WARMING A PAIR-BREAKING DETECTOR: WHERE THE SQUARE ROOT GOES WRONG

LECTURER: Your noise-equivalent power for 200 mK is wrong, so we read the attempt under that label. First tell me what the detector is.

STUDENT: A superconducting inductor on a silicon chip, a model of an aluminium line with volume V = 1000 µm³. Absorbed power breaks Cooper pairs, and a readout without noise of its own follows the number N of quasiparticles. I assumed a gap Δ = 0.18 meV, a normal-state density of states per spin D₀ = 1.7 × 10¹⁰ per eV and µm³, and a pair-breaking efficiency q = 0.6. I also assumed a small-signal lifetime τ₁ = 5 ms at T₁ = 160 mK. I want the sensitivity at T₂ = 200 mK.

LECTURER: Then the numbers belong to the model. Let me add its premises. Quasiparticles are lost by recombining in pairs. The phonons released leave the line without breaking further pairs. N is much larger than 1, and the signal is too weak to disturb the thermal population. The gap and the recombination coefficient R are the same at both temperatures. What do q and NEP mean on your sheet?

STUDENT: Absorbed power P adds quasiparticles at the rate qP/Δ. NEP is the square root of the one-sided spectral density of N, divided by the magnitude of the responsivity dN/dP. It refers to absorbed power and has the unit W/√Hz.

LECTURER: Good. Now the attempt.

WRONG ATTEMPT (its result is false)

STUDENT:
W1. The thermal number is N = 4 D₀ V Δ K₁(Δ/k_BT), where K₁ is a modified Bessel function. This gives N₁ = 9340 at 160 mK and N₂ = 1.43 × 10⁵ at 200 mK.
W2. The low-frequency number noise is 4Nτ and the responsivity is qτ/Δ, so NEP = (2Δ/q) √(N/τ).
W3. At 160 mK this is NEP₁ = 1.31 × 10⁻¹⁹ W/√Hz.
W4. Warming multiplies N by 15.3 and leaves τ at 5 ms. Hence NEP₂ = NEP₁ √(N₂/N₁) = 5.14 × 10⁻¹⁹ W/√Hz.

END OF WRONG ATTEMPT

LECTURER: Where does W1 come from?

STUDENT: The superconducting density of states, counting both spins and both branches of excitations, is 4D₀ E/√(E² − Δ²) per unit volume. I multiplied by the Boltzmann factor exp(−E/k_BT), because Δ/k_BT is 10.4 at the higher temperature. With E = Δ cosh u the integral over energy becomes Δ ∫ cosh u exp(−(Δ/k_BT) cosh u) du from 0 to ∞, which is Δ K₁(Δ/k_BT).

LECTURER: W1 stands.

STUDENT: And W2 is a correct formula. I put a correct N into a correct formula. What is left to go wrong?

LECTURER: The other quantity in it. Let's look for a symptom before we argue about the cause.

THE SYMPTOM

LECTURER: Recombination needs two quasiparticles to meet, so the loss rate goes as N². Write the balance.

STUDENT: With Γ for the thermal generation rate, counted in quasiparticles per second,

dN/dt = Γ − RN²/V + qP/Δ.   (1)

LECTURER: Displace N by a small δN and keep the linear term.

STUDENT: d(δN)/dt = −(2RN/V) δN. The decay is exponential, with

τ = V/(2RN).   (2)

LECTURER: Turn that round to R = V/(2Nτ), and feed it the pairs of values you used at the two temperatures.

STUDENT: At 160 mK I get R = 10.7 µm³/s. At 200 mK, with N₂ and my unchanged lifetime, I get 0.699 µm³/s. That's the same constant with two values.

LECTURER: And the premises gave it one. That is the symptom: your state at 200 mK does not satisfy the rate equation of your own detector.

STUDENT: I did check my noise, though. The spectrum is 4Nτ/(1 + (2πfτ)²). I integrated it over f from 0 to ∞ and got N, which is the variance it should have.

LECTURER: Do the integral with the lifetime left as a letter.

STUDENT: The integral of 1/(1 + (2πfτ)²) is 1/(4τ). Times 4Nτ, that is N. Oh. The lifetime cancels.

LECTURER: So the area is N whatever lifetime you insert. The check tests the factor 4 and cannot see a wrong τ.

THE FAULTY LINE

STUDENT: Then it must be W4, "leaves τ at 5 ms". But I thought of τ as belonging to the metal, like the gap.

LECTURER: In this model R belongs to the metal. By (2), τ depends on how many partners a quasiparticle finds per unit volume. Raise N in the same volume and each one finds a partner sooner.

STUDENT: So the lifetime at 200 mK is τ₂ = τ₁N₁/N₂ = 0.326 ms.

LECTURER: Yes. Now rebuild the result from (1), so that you can see where each power of N comes from.

THE MENDED DERIVATION

LECTURER: Start with the noise. How many recombination events happen per second?

STUDENT: Each event removes two quasiparticles, so the event rate is half the loss rate: (1/2)RN²/V. With (2) that equals N/(4τ). In the steady state, generation events are equally frequent.

LECTURER: Treat the two kinds of event as independent Poisson streams. A stream of steps of size s at rate r has the one-sided spectral density 2rs². Here s is plus or minus two.

STUDENT: Then the random force on N has the density 2 · 4 · (N/(4τ) + N/(4τ)) = 4N/τ. The linear equation turns a force at angular frequency ω = 2πf into a number fluctuation through the factor τ/(1 + iωτ). So

S_N = 4Nτ/(1 + ω²τ²).   (3)

But wait. The steps are pairs. Shouldn't that give a variance of twice N instead of N?

LECTURER: It would if the restoring rate were the loss rate per quasiparticle, RN/V. The slope of an N² law is twice that, and the two factors of 2 cancel. You can confirm it without any spectrum. Let p(n) be the probability of finding n quasiparticles, starting from an even number. In equilibrium, the flow from n − 2 up to n equals the flow back:

(Γ/2) p(n − 2) = (R/2) [n(n − 1)/V] p(n).

STUDENT: That is solved by p(n) proportional to aⁿ/n! on even n, with a² = ΓV/R. It's a Poisson distribution with the odd numbers missing.

LECTURER: Its mean is a tanh a, and its variance is a tanh a + a²(1 − tanh² a). For a much larger than 1 both tend to a, which is N. So the variance is N, in agreement with the area under (3).

STUDENT: Fine. The responsivity next. A small power oscillating at ω adds the drive qP/Δ to the linear equation, so

|dN/dP| = (qτ/Δ)/√(1 + ω²τ²).   (4)

Dividing the root of (3) by (4), the frequency factors cancel:

NEP = (2Δ/q) √(N/τ).   (5)

That is my W2 again!

LECTURER: It is, because W2 was never at fault. Equation (5) holds at each steady state, with the N and the τ of that state. To move between temperatures, put (2) into it.

STUDENT: N/τ = 2RN²/V, so

NEP = (2Δ/q) N √(2R/V).   (6)

The square root over N has gone. At fixed volume, NEP is proportional to N.

LECTURER: Now say which part of the detector got worse. You had the noise rising and the responsivity staying put.

STUDENT: With (2), the noise plateau is 4Nτ = (2/R)V. There's no N in it! The plateau stays where it was, and the responsivity qτ/Δ falls as 1/N. I had both of them wrong.

LECTURER: And the two mistakes do not cancel. Your version raises the noise amplitude by √(N₂/N₁). The correct one lowers the responsivity by N₂/N₁.

THE SIZE OF THE ERROR

STUDENT: With τ₂ in (5), NEP₂ = 2.01 × 10⁻¹⁸ W/√Hz. My wrong value was 5.14 × 10⁻¹⁹ W/√Hz.

LECTURER: By what factor were you too optimistic?

STUDENT: √(N₂/N₁) = 3.91. My figure lies 74.5 percent below the correct one. Still, I assumed q. Couldn't another efficiency shrink the gap between them?

LECTURER: Look at the ratio. Both values contain 2Δ/q, so q cancels. The assumed lifetime cancels too. What remains is √(N₂/N₁), and by W1 that is the square root of a ratio of two Bessel functions, set by the gap and the two temperatures.

The two curves of NEP start from the same point at 160 mK and draw apart as the chip warms, the correct one climbing faster. They are plotted against T₂, with V = 1000 µm³, Δ = 0.18 meV, q = 0.6, D₀ as you assumed it, and τ₁ = 5 ms at the starting temperature. At the right-hand edge, 200 mK, the distance between them is your factor of 3.91.

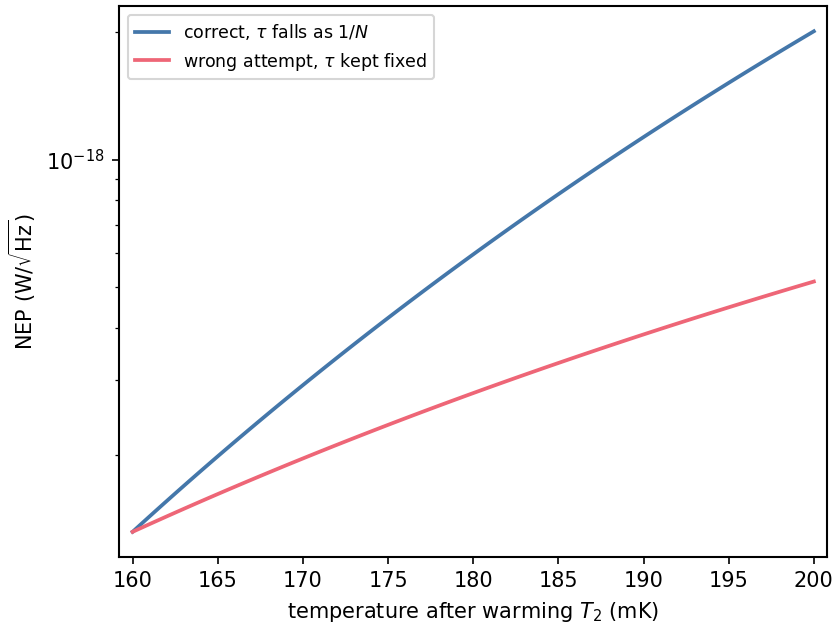

STUDENT: What does it cost me in observing time?

LECTURER: Average for a time t much longer than τ. The variance of the power estimate is then half of NEP²/t, since the noise referred to the input is flat in frequency. For a set precision, t must grow as NEP².

STUDENT: So the averaging time I planned is too short by the factor N₂/N₁ = 15.3.

ONE LAST OBJECTION

STUDENT: I can still think of a case where my square root works. Put twice the volume on the chip at the same temperature. N doubles, and NEP rises by √2.

LECTURER: Correct. Why does it work there?

STUDENT: Because the density N/V is unchanged, and by (2) the lifetime depends on the density. So τ really is fixed. In (6), N doubles and 1/√V falls by √2, which leaves √2.

LECTURER: So before you scale (5), ask how N was raised. With more volume at the same density, τ stays and NEP goes as √N. With more quasiparticles in the same volume, τ falls as 1/N and NEP goes as N. Warming the chip is the second case.